# The pressure-distance law for sputtered copper crossing argon

## The question and the result

A copper target faces a wafer across an argon gap of width $d$. The target emits copper atoms at a rate $J_0$ per unit area. Collisions with argon slow these atoms down, and an atom that has lost its excess energy wanders at random. It can then end on the wafer or back on the target. The deposited fraction $F$ is the number of atoms that reach the wafer divided by the number emitted.

Let $x$ be the distance from the target, so that the target is at $x=0$ and the wafer at $x=d$. Let $L$ be the mean depth at which an atom would be thermalised if the gas extended without limit. The result to be derived is

$$F=\frac{L}{d}\left(1-e^{-d/L}\right).$$

With $L=p_0d_0/p$, where $p$ is the argon pressure and $p_0d_0$ is a constant, this becomes the Keller-Simmons law:

$$F(u)=\frac{1-e^{-u}}{u},\qquad u=\frac{d}{L}=\frac{pd}{p_0d_0}.$$

Pressure and distance enter through their product alone.

## The model

Four premises are shared by both derivations.

1. **Plane geometry.** Target and wafer are parallel and wide enough for every quantity to depend on $x$ alone. No atom is lost sideways.
2. **Exponential thermalisation.** An emitted atom moves toward the wafer until it is thermalised. Its probability of being thermalised in a short interval $dx$ is $dx/L$, the same at every depth.
3. **Unbiased wandering.** A thermalised atom diffuses in a uniform gas at rest, with no preferred direction.
4. **Perfect absorption.** An atom that touches either surface stays there. If a deposited atom is later sputtered off the target, it counts as a new emission in $J_0$.

Premise 2 fixes the distribution of the thermalisation depth $X$ in an unlimited gas. Let $S(x)$ be the probability that an atom is still energetic at depth $x$. Then $dS/dx=-S/L$ with $S(0)=1$, so

$$S(x)=e^{-x/L},\qquad \text{probability density of }X=\frac{e^{-x/L}}{L}.$$

The wafer cuts this distribution off at $x=d$. Atoms with $X<d$ are thermalised in the gap. Atoms with $X\ge d$ strike the wafer while still energetic, and they make up a fraction $e^{-d/L}$ of the emission. They belong to the deposit and must be counted in $F$. In what follows, "energetic" means not yet thermalised.

The pressure enters through $L$. Hold the gas temperature $T$ and the energy distribution of the emitted atoms fixed, and let slowing proceed by collisions with one argon atom at a time. The chance of a collision per unit path is then proportional to the argon number density $n_g$, and so is the chance $1/L$ of thermalisation per unit depth. For an ideal gas $n_g=p/(k_BT)$. Hence $pL$ is a constant, which is named $p_0d_0$.

## First derivation: conservation of flux

This route treats the copper as a steady stream with two parts.

**Step 1: the energetic part.** The number of energetic atoms crossing unit area at depth $x$ per unit time is

$$J_e(x)=J_0e^{-x/L}.$$

**Step 2: the diffusing part.** Let $n(x)$ be the number density of thermalised copper and $D$ its constant diffusion coefficient. Fick's law gives the flux toward the wafer as

$$J_t(x)=-D\frac{dn}{dx}.$$

**Step 3: the balance.** Thermalisation removes an atom from the first part and adds it to the second at the same place. Per unit volume and time it supplies $-dJ_e/dx=(J_0/L)e^{-x/L}$ thermalised atoms. In the steady state this supply equals the net outflow of thermalised atoms:

$$\frac{dJ_t}{dx}=-\frac{dJ_e}{dx}.$$

The sum $J=J_e+J_t$ is therefore the same at every depth:

$$J=J_0e^{-x/L}-D\frac{dn}{dx}.$$

At $x=d$ the sum $J$ contains all arrivals, energetic and thermalised. The deposited fraction is thus $F=J/J_0$.

**Step 4: integration across the gap.** Integrate the last equation from $0$ to $d$. Since $J$ is constant, the left side gives $Jd$:

$$Jd=J_0\int_0^d e^{-x/L}\,dx-D\,[n(d)-n(0)].$$

In the diffusion description, a perfectly absorbing surface holds the density of thermalised atoms at zero. Thus $n(0)=n(d)=0$, and the bracket vanishes. The integral is $L(1-e^{-d/L})$, so

$$F=\frac{J}{J_0}=\frac{L}{d}\left(1-e^{-d/L}\right).$$

The diffusion coefficient has dropped out. It sets how much copper is held in the gap, while the split between the two surfaces does not depend on it.

### The density profile

The same balance yields the density. Insert $J=J_0F$ and solve for the gradient:

$$D\frac{dn}{dx}=J_0\left(e^{-x/L}-F\right).$$

Integration from the target, where $n=0$, gives

$$n(x)=\frac{J_0L}{D}\left[1-e^{-x/L}-\frac{x}{d}\left(1-e^{-d/L}\right)\right].$$

The bracket vanishes at $x=d$, as the second boundary condition demands. The gradient is zero where $e^{-x/L}=F$, that is, at

$$x_m=L\ln\frac1F.$$

The gradient is positive before $x_m$ and negative beyond it, so $x_m$ is the position of the maximum. On the target side of $x_m$ the thermalised copper flows back to the target, and on the wafer side it flows to the wafer. Substituting $x_m$ and using $(L/d)(1-e^{-d/L})=F$ gives the peak density

$$n_m=\frac{J_0L}{D}\left(1-F+F\ln F\right).$$

## Second derivation: counting the fates of single atoms

This route follows one atom at a time. It uses neither a density nor a diffusion equation.

**Step 1: a ladder of planes.** Divide the gap into $N$ equal cells of width $a=d/N$. The planes are numbered $i=0,1,\dots,N$, with the target at $i=0$ and the wafer at $i=N$. A thermalised atom on an inner plane steps to either neighbouring plane with probability $1/2$.

**Step 2: the walk ends.** From any inner plane, a run of at most $N$ steps in one direction reaches a surface. Such a run has a probability of at least $2^{-N}$. The probability of still wandering after $m$ blocks of $N$ steps is therefore at most $(1-2^{-N})^m$, which tends to zero as $m$ grows. Every walk thus ends on one of the two surfaces with probability one.

**Step 3: the chance of reaching the wafer.** Let $h_i$ be the probability that a walk from plane $i$ ends on the wafer. The first step leads to one of the neighbours, so

$$h_i=\tfrac12h_{i-1}+\tfrac12h_{i+1},\qquad h_0=0,\quad h_N=1.$$

Rearranged, this reads $h_{i+1}-h_i=h_i-h_{i-1}$. All increments are equal, and they add up to 1 over $N$ cells. Therefore

$$h_i=\frac{i}{N}.$$

An atom thermalised a quarter of the way across has one chance in four of reaching the wafer.

**Step 4: the starting plane.** Let $M$ be the number of whole cells an atom would cross before thermalisation in an unlimited gas, so that $M$ is the integer part of $X/a$. Place the atom on plane $M$ if $M<N$. If $M\ge N$, then $X\ge d$ and the atom has struck the wafer while energetic, so its plane is $N$. In both cases the starting plane is $\min(M,N)$, and the chance of ending on the wafer is $\min(M,N)/N$. The ladder therefore deposits the fraction

$$F_N=\frac1N\,\big\langle\min(M,N)\big\rangle,$$

where the angle brackets denote the mean over emitted atoms.

**Step 5: the mean by counting cells.** The number $\min(M,N)$ counts those $k$ from 1 to $N$ for which $M\ge k$. Its mean is the sum of the corresponding probabilities. The condition $M\ge k$ means $X\ge ka$, which has probability $e^{-ka/L}$. With $q=e^{-a/L}$,

$$F_N=\frac1N\sum_{k=1}^{N}q^k=\frac{q\,(1-q^N)}{N(1-q)}.$$

**Step 6: fine planes.** Since $Na=d$, the power $q^N$ equals $e^{-d/L}$ for every $N$. As $N$ grows, $q$ tends to 1 and

$$N(1-q)=N\left(1-e^{-d/(NL)}\right)\to\frac dL.$$

Placing an atom on plane $M$ shifts its start by less than $a$, and this shift vanishes in the same limit. The result is

$$F=\lim_{N\to\infty}F_N=\frac{L}{d}\left(1-e^{-d/L}\right),$$

in agreement with the first derivation.

The approach to the limit follows from dividing the two expressions. With $w=d/(NL)$,

$$\frac{F_N}{F}=\frac{w}{e^w-1}<1,$$

because $e^w>1+w$ for $w>0$. A finite ladder underestimates the deposit, since it moves starting points toward the target.

## What each route assumes

Both routes use the four premises of the model, and both use the constancy of $pL$ when the result is written in terms of $pd$. Beyond that they need different things.

| | Flux conservation | Counting fates |
|---|---|---|
| Object | steady stream of many atoms | one atom at a time |
| Law of wandering | Fick's law with constant $D$ | equal chances for a step either way |
| Absorbing surface | zero density at the surface | walk ends at the surface |
| Time dependence | steady state | none needed |
| Limit taken | continuum from the start | cell width to zero at the end |

The first route needs a steady state because it sets the supply equal to the outflow. The second contains no clock. It gives the fraction of all emitted atoms that finally deposit, even if the emission is pulsed, provided that the gas and the distribution of $X$ stay the same and that the count waits for every walk to end.

Both routes treat copper atoms as independent of each other. In the first, this makes the balance linear in $J_0$, with $L$ and $D$ independent of the copper density. In the second, it allows the fate of one atom to be averaged without reference to the others.

## Worked example: copper in argon

The argon pressure is 1 Pa and the gap is 80 mm. The pressure-distance constant is an assumed model parameter, $p_0d_0=$ 0.15 Pa m. All fractions below are results of this model.

The thermalisation length is $L=p_0d_0/p=$ 150 mm, and the reduced distance is $u=$ 0.533. The emitted atoms divide as follows:

- energetic arrivals at the wafer, $e^{-u}=$ 0.587;
- arrivals by diffusion, $F-e^{-u}=$ 0.188;
- returns to the target, $1-F=$ 0.225.

The deposited fraction is the sum of the first two, $F=$ 0.775. Leaving out the energetic arrivals would lose more than half of the deposit in this example.

The same formulas give the split at other pressures with the gap unchanged:

| $p$ (Pa) | $u$ | energetic | diffused | deposited $F$ | returned |
|---|---|---|---|---|---|
| 0.5 | 0.267 | 0.766 | 0.112 | 0.878 | 0.122 |
| 1 | 0.533 | 0.587 | 0.188 | 0.775 | 0.225 |
| 2 | 1.07 | 0.344 | 0.271 | 0.615 | 0.385 |
| 4 | 2.13 | 0.118 | 0.295 | 0.413 | 0.587 |

In the last row the diffused arrivals outnumber the energetic ones.

Energetic and diffused arrivals are compared here with each other and with their sum $F$ as the pressure varies, for a fixed gap of 80 mm and $p_0d_0=$ 0.15 Pa m. The energetic part falls throughout, while the diffused part first grows and overtakes it at 2.36 Pa. The growth of the diffused part does not make up for the energetic loss, so $F$ falls as well.

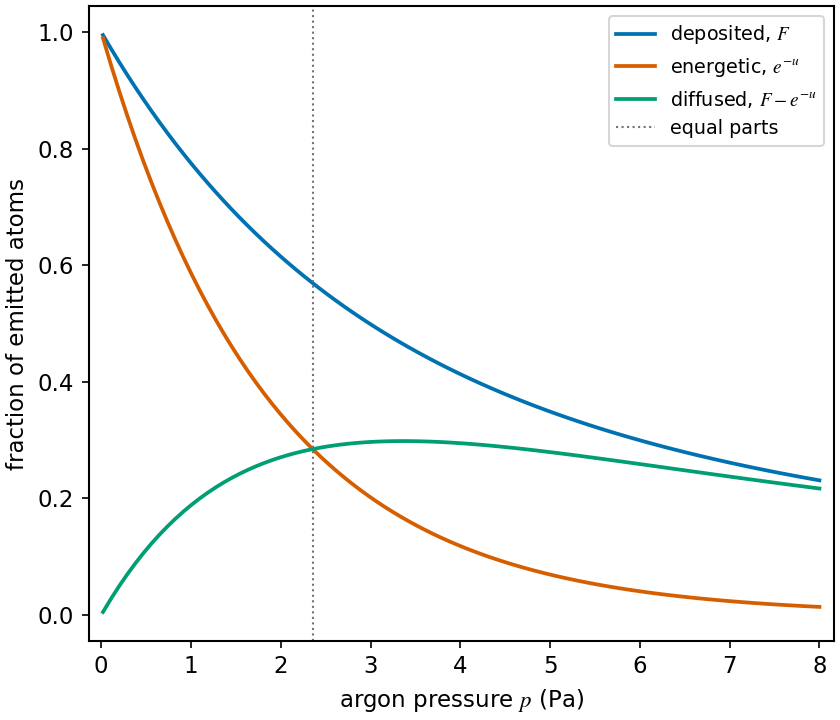

**Copper held in the gap.** Take an assumed emission of $J_0=$ 10²⁰ atoms per m² and second and an assumed diffusion coefficient of $D=$ 1 m²/s at the example pressure. The deposited flux is $FJ_0=$ 7.75 × 10¹⁹ atoms per m² and second. The thermalised density peaks at $x_m=$ 38.2 mm with $n_m=$ 4.12 × 10¹⁷ atoms per m³. At a gas temperature of 300 K the argon density is $p/(k_BT)=$ 2.41 × 10²⁰ atoms per m³. The peak density of thermalised copper is thus below one hundredth of the argon density in this model.

## Reading the law

**An average over the gap.** The law can be written as

$$F=\frac1d\int_0^d e^{-x/L}\,dx.$$

The deposited fraction equals the energetic fraction averaged over the gap. Since $e^{-x/L}$ falls with $x$, this average exceeds its value $e^{-d/L}$ at the wafer. The difference is the diffused contribution.

**Two limits.** Expansion of the exponential for small $u$ gives $F=1-u/2+\dots$. To first order a fraction $u$ of the atoms is thermalised, at depths spread evenly over the gap, and half of them return. For large $u$ the exponential vanishes and $F\to1/u=p_0d_0/(pd)$. At fixed emission the deposited flux then falls as the inverse of pressure times distance.

**Sensitivity to pressure.** Differentiate $uF=1-e^{-u}$ to obtain $F+u\,dF/du=e^{-u}$. At fixed gap $u$ is proportional to $p$, so

$$\frac{d\ln F}{d\ln p}=-\frac{F-e^{-u}}{F}.$$

The right side is minus the share of the deposit that arrives by diffusion. In the example it is −0.243. For a small relative rise in pressure at constant $J_0$, the relative change of the deposited flux is this number times that rise.

**Trading pressure for distance.** Doubling the pressure and halving the gap leaves $u$ unchanged. A gap of 40 mm at 2 Pa therefore has the same deposited fraction as the example. The energetic fraction $e^{-u}$ is also a function of $u$ alone, so the split between energetic and diffused arrivals is the same too.

## Finding the constant from two deposition rates

Let the wafer collect copper at pressures $p$ and $2p$, with the same gap, gas temperature and emission $J_0$. The ratio of the two rates is

$$r=\frac{F(2u)}{F(u)}=\frac{1-e^{-2u}}{2(1-e^{-u})}=\frac{1+e^{-u}}2,$$

because $1-e^{-2u}=(1-e^{-u})(1+e^{-u})$. Solving for $u$ and using $u=pd/(p_0d_0)$ gives

$$p_0d_0=\frac{pd}{-\ln(2r-1)},\qquad \tfrac12<r<1.$$

A made-up reading of $r=$ 0.8, with the pressure 1 Pa doubled at a gap of 80 mm, yields $p_0d_0=$ 0.157 Pa m.

The error of this value follows by differentiation:

$$\frac{\delta(p_0d_0)}{p_0d_0}=\frac{2\,\delta r}{(2r-1)\,u},\qquad u=-\ln(2r-1).$$

For the reading above, the factor in front of $\delta r$ is 6.53. An error of 0.01 in $r$ shifts $p_0d_0$ by 6.5 percent to first order.

## Problems with solutions

**Problem 1.** At which pressure does the model of the worked example deposit a fraction $f=$ 0.5 of the emitted copper?

*Solution.* The condition $1-e^{-u}=fu$ has the root $u=0$, which does not represent a finite gap, and one positive root for $0<f<1$. Set $u=1/f+y$. Then $e^{-u}=1-fu=-fy$, and hence

$$y\,e^{y}=-\frac{e^{-1/f}}{f}.$$

The positive root corresponds to the principal branch $W_0$ of the Lambert function:

$$u=\frac1f+W_0\!\left(-\frac{e^{-1/f}}{f}\right).$$

This gives $u=$ 1.59 and $p=u\,p_0d_0/d=$ 2.99 Pa.

**Problem 2.** At which pressure do energetic and diffused atoms contribute equally to the deposit in the same gap?

*Solution.* Equal parts require $e^{-u}=F/2$. Inserting $F$ and multiplying by $2u\,e^u$ gives

$$e^u=1+2u.$$

The positive root is $u=$ 1.26, which corresponds to $p=$ 2.36 Pa. Below this pressure the energetic part is the larger one. This follows from the energetic share $e^{-u}/F=u/(e^u-1)$, which falls as $u$ rises because $(e^u-1)/u=1+u/2+u^2/6+\dots$ has positive coefficients.